Bonded silicon pair: how the interface barrier responds to a change

QUESTION

Two identical n-type silicon crystals are bonded and annealed. States at the bonded interface trap electrons and raise a barrier. How does the barrier move, starting each time from the reference pair, if

(a) further annealing halves the state density,
(b) both crystals have four times the donor density,
(c) the neutral level of the interface states lies 0.1 eV lower relative to the band edges?

And (d): does change (b) act the same way on an interface with ten times the state density?

Reference pair: temperature T = 300 K, donor density N = 10¹⁵ cm⁻³, state density D = 10¹² cm⁻² V⁻¹ (assumed), φ₀ = 0.4 V (assumed). The relative permittivity is 11.7 (compiled value, Ioffe Institute, 300 K). The barriers below are results of this model.

MODEL AND RESULT

Conventions: q > 0 is the elementary charge, k the Boltzmann constant and ε the permittivity of silicon. The barrier φ, in volts, is the upward band bending at the interface divided by q. D counts states per area and per volt; per electronvolt the number is the same. The interface is neutral when its states are filled up to the neutral level. At flat band the Fermi level lies qφ₀ above that level, with φ₀ > 0.

Premises: no applied voltage, uniform and fully ionised donors, no mobile carriers in the depletion layers, and constant D over the energies involved. The interface states are filled up to the Fermi level, as at zero temperature. Thermal smearing leaves the electron count unchanged if the constant D covers the whole smeared range, because as many electrons appear above the Fermi level as leave from below it.

Step 1. The neutral level rises with the bands by qφ. The trapped charge per area is therefore −qD(φ₀ − φ).

Step 2. A depletion layer of width w bends the bands by φ = qNw²/(2ε). It holds the charge qNw = √(2qεNφ) per area. There are two such layers.

Step 3. Neutrality of the whole pair requires

qD(φ₀ − φ) = 2√(2qεNφ).

With c = 2εN/(qD²) this becomes

φ + 2√(cφ) = φ₀.

It is quadratic in √φ, and the non-negative root is

√φ = √(φ₀ + c) − √c.

For D → ∞ at fixed N, c → 0 and φ → φ₀: the barrier is pinned.

REASONING FIRST

(a) Fewer states trap less charge at the same φ, so the barrier falls. It stays above a quarter of its old value: at φ/4 the depletion charge would be half the old one, while the halved D would still trap more than half the old charge. The surplus pushes φ above φ/4.

(c) A lower neutral level raises φ₀, so more electrons are trapped and the barrier rises. Differentiating the balance at fixed c gives

dφ/dφ₀ = 1/(1 + r), with r = √(c/φ).

This slope is below 1 and grows with φ. The rise is therefore smaller than the shift of φ₀, but larger than the shift times the initial slope.

(b) Two effects compete. More donors supply more positive charge at a given φ, which lowers the barrier. They also lift the bulk Fermi level, which raises φ₀. For a non-degenerate bulk at fixed T, φ₀ grows by (kT/q) ln 4. Since dc = c d ln N and √(cφ) = (φ₀ − φ)/2,

dφ/d ln N = [kT/q − (φ₀ − φ)/2]/(1 + r).

The barrier falls with doping if φ₀ − φ > 2kT/q, and rises if φ₀ − φ < 2kT/q. The difference φ₀ − φ itself grows with N, because

d(φ₀ − φ)/d ln N = [r kT/q + √(cφ)]/(1 + r) > 0.

So a pair that starts above the threshold stays above it during the whole increase. A pair that ends below the threshold was below it throughout.

For the reference pair φ₀ − φ = 120 mV, and the threshold is 51.7 mV. The barrier must fall. It falls less than in (a): both changes multiply c by 4, but (b) also raises φ₀.

(d) Dense states bring φ close to φ₀. If φ₀ − φ stays below the threshold, the sign reverses. The rise is then smaller than (kT/q) ln 4 = 35.8 mV, because the growth of c works against it.

THEN CALCULATION

Reference: c = 12.9 mV, φ = 280 mV.

(a) c = 51.7 mV, φ = 198 mV. The barrier falls by 82.0 mV.

(b) c = 51.7 mV, φ₀ = 436 mV, φ = 222 mV. The barrier falls by 58.0 mV.

(c) φ₀ = 500 mV, φ = 363 mV. The barrier rises by 83.3 mV. The initial slope gave a lower bound of 82.3 mV.

(d) With ten times the state density, φ = 386 mV before the doping change and 407 mV after it. The barrier rises by 21.0 mV. The final φ₀ − φ is 29.0 mV, below the threshold, so the sign has reversed: the same doping change lowers the barrier of the annealed pair and raises that of the pair with dense states.

The barrier φ is plotted against the state density D at T = 300 K, for the reference doping N = 10¹⁵ cm⁻³ with φ₀ = 0.4 V and for four times that doping with φ₀ = 0.436 V. The curves cross between the two marked state densities: to the left of the crossing the heavier doping gives the lower barrier, to the right the higher one.

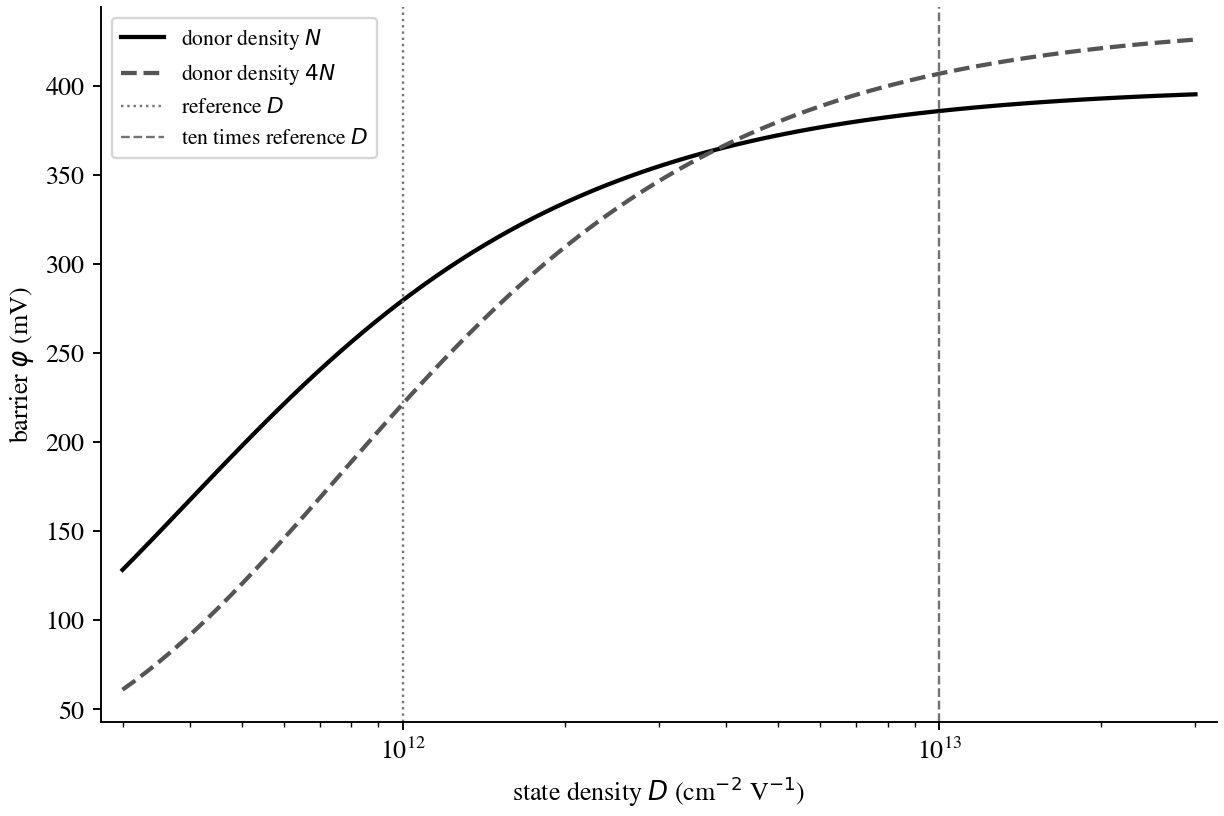

